\section*{A methane front under the roof}

\textbf{Lecturer.} A fitting in a closed abatement enclosure seeps methane at $q=30\ \mathrm{cm^3/s}$. The walls are vertical, the floor area is $A=4\ \mathrm{m^2}$, and the roof lies $H=2$ m above the seep. A detector sits $h_d=1$ m above the seep. How does the time for the gas front to reach it respond to each of these changes, made one at a time?
\begin{itemize}
\item[(a)] eight times the leak flow
\item[(b)] twice the floor area
\item[(c)] a roof twice as high above the seep
\item[(d)] hydrogen instead of methane, at the same leak flow
\end{itemize}

\textbf{Student.} (a) is easy. Eight times the gas, an eighth of the time.

\textbf{Lecturer.} That would hold if pure methane filled the space. Here the rising plume draws in air, and the mixture spreads under the roof. Take the plume's volume flow at height $z$ above the seep as
\begin{equation}
Q(z)=c\,B^{1/3}z^{5/3},\qquad B=g\,q\left(1-\frac{m}{m_{\mathrm{air}}}\right).
\end{equation}
$B$ is the buoyancy flux and $m$ the molecular mass of the leaking gas. Both gases are ideal and at the same temperature and pressure.

\textbf{Student.} So $B$ is eight times larger, but $Q$ at a given height merely doubles. Why should that set the speed of the front?

\textbf{Lecturer.} Set the seep's own volume flow to zero in the volume balance, and ignore the plume's cross-section beside $A$. Through any horizontal plane, as much air must then sink as plume rises. The front, the lower edge of the mixed layer, sinks with that air:
\begin{equation}
\frac{dh}{dt}=-\frac{c\,B^{1/3}}{A}\,h^{5/3}.
\end{equation}
Start the clock when the plume gas has just spread under the roof, so $h(0)=H$. Separating variables gives
\begin{equation}
h(t)=H\left[1+\frac{2}{3}\,\frac{c\,B^{1/3}H^{2/3}t}{A}\right]^{-3/2},
\end{equation}
and the front reaches the detector at
\begin{equation}
t_d=\frac{3A}{2c\,B^{1/3}}\left(h_d^{-2/3}-H^{-2/3}\right).
\end{equation}

\textbf{Student.} Then in (a) the front sinks twice as fast at every height, and $t_d$ halves. In (b) the same plume flow is spread over twice the area, so $t_d$ doubles. And (c) also doubles the volume under the roof, so $t_d$ doubles again.

\textbf{Lecturer.} The first two are right. For (c), compare the added stretch, from $2H$ down to $H$, with the old one, from $H$ down to $h_d=H/2$. How fast is the front in each?

\textbf{Student.} Faster in the added stretch, because the plume has drawn in more air by then. So the delay grows, but by less than a factor of two.

\textbf{Lecturer.} You can get the factor without a new integral. Every height in the added stretch is twice its partner in the old one. The distance doubles and the speed rises by $2^{5/3}$, so the added time is $2^{-2/3}$ of the old time. The total is $1+2^{-2/3}=1.63$ times the old $t_d$.

\textbf{Student.} I could still buy any delay I like with a high enough roof.

\textbf{Lecturer.} Let $H\to\infty$ in $t_d$ with the detector fixed. The term $H^{-2/3}$ vanishes and $t_d$ stays finite, at 2.70 times its original value. In this model, floor area buys delay without a bound; roof height does not.

\textbf{Student.} Now (d). A methane molecule is 8.0 times as heavy as a hydrogen molecule, so this should match (a).

\textbf{Lecturer.} Buoyancy depends on the mass missing relative to air. Even a weightless gas would raise $B$ by no more than $1/(1-m/m_{\mathrm{air}})=2.24$, with $m$ for methane. So hydrogen shortens $t_d$, but by less than (a) does.

Now the calculation. I use $g=9.81\ \mathrm{m/s^2}$, molecular masses of 16.04 amu for methane and 2.016 amu for hydrogen, an assumed mean of 29 amu for air, and an assumed plume constant $c=0.14$.

\begin{center}
\begin{tabular}{lccc}
Case & $h$ after 180 s (m) & $t_d$ (s) & $t_d$ / original \\
\hline
Original & 1.29 & 312 & 1 \\
(a) leak $\times 8$ & 0.92 & 156 & 0.50 \\
(b) area $\times 2$ & 1.58 & 624 & 2.00 \\
(c) roof height $\times 2$ & 2.10 & 508 & 1.63 \\
(d) hydrogen & 1.17 & 244 & 0.78 \\
\end{tabular}
\end{center}

\textbf{Student.} In (a) the time halves, but the height after 180 s doesn't.

\textbf{Lecturer.} $B$ and $A$ enter $h(t)$ through the product $B^{1/3}t/A$, so changing them rescales the clock. With eight times the leak, the front after 180 s is where the original front would be after 360 s. Changing $H$ moves the starting point instead.

Time $t$ runs along the horizontal axis of the plot, which shows the front height $h(t)$ for the original case ($q=30\ \mathrm{cm^3/s}$ of methane, $A=4\ \mathrm{m^2}$, $H=2$ m) and for each change made alone. Four curves start together at the original roof height and sink at different rates, while the one for the higher roof starts at twice that height and drops steeply at first. Each curve crosses the detector line at $h_d=1$ m at its own $t_d$.

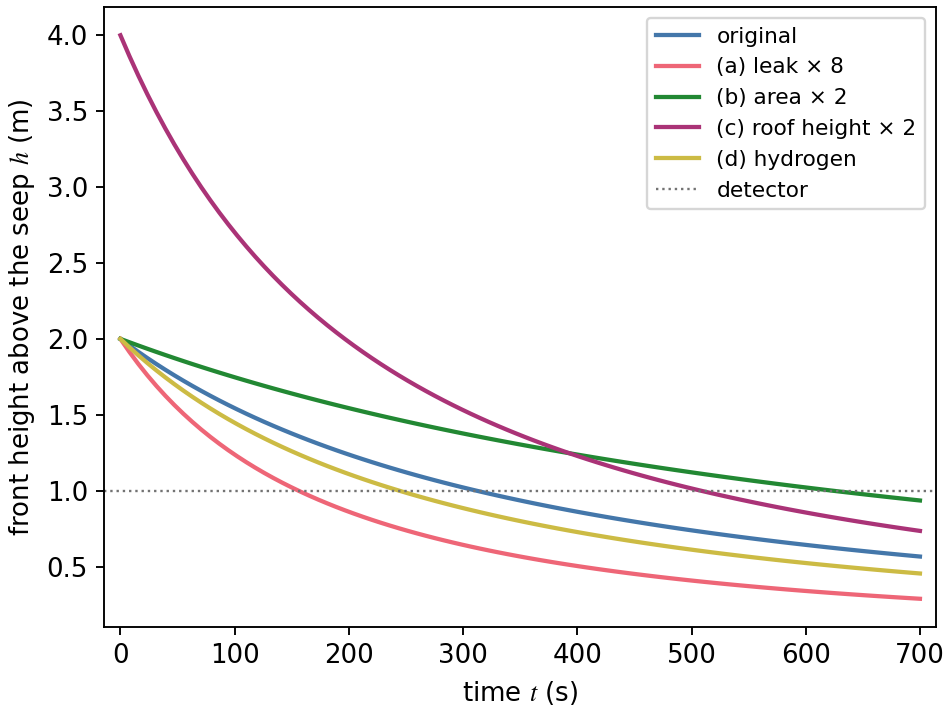

\textbf{Student.} So an eightfold leak is merely twice as bad?

\textbf{Lecturer.} It's twice as fast. Count the methane released by the time the front reaches the detector: eight times the flow for half the time gives four times the gas. The front's position tells you when the mixture arrives; its methane content needs a separate balance.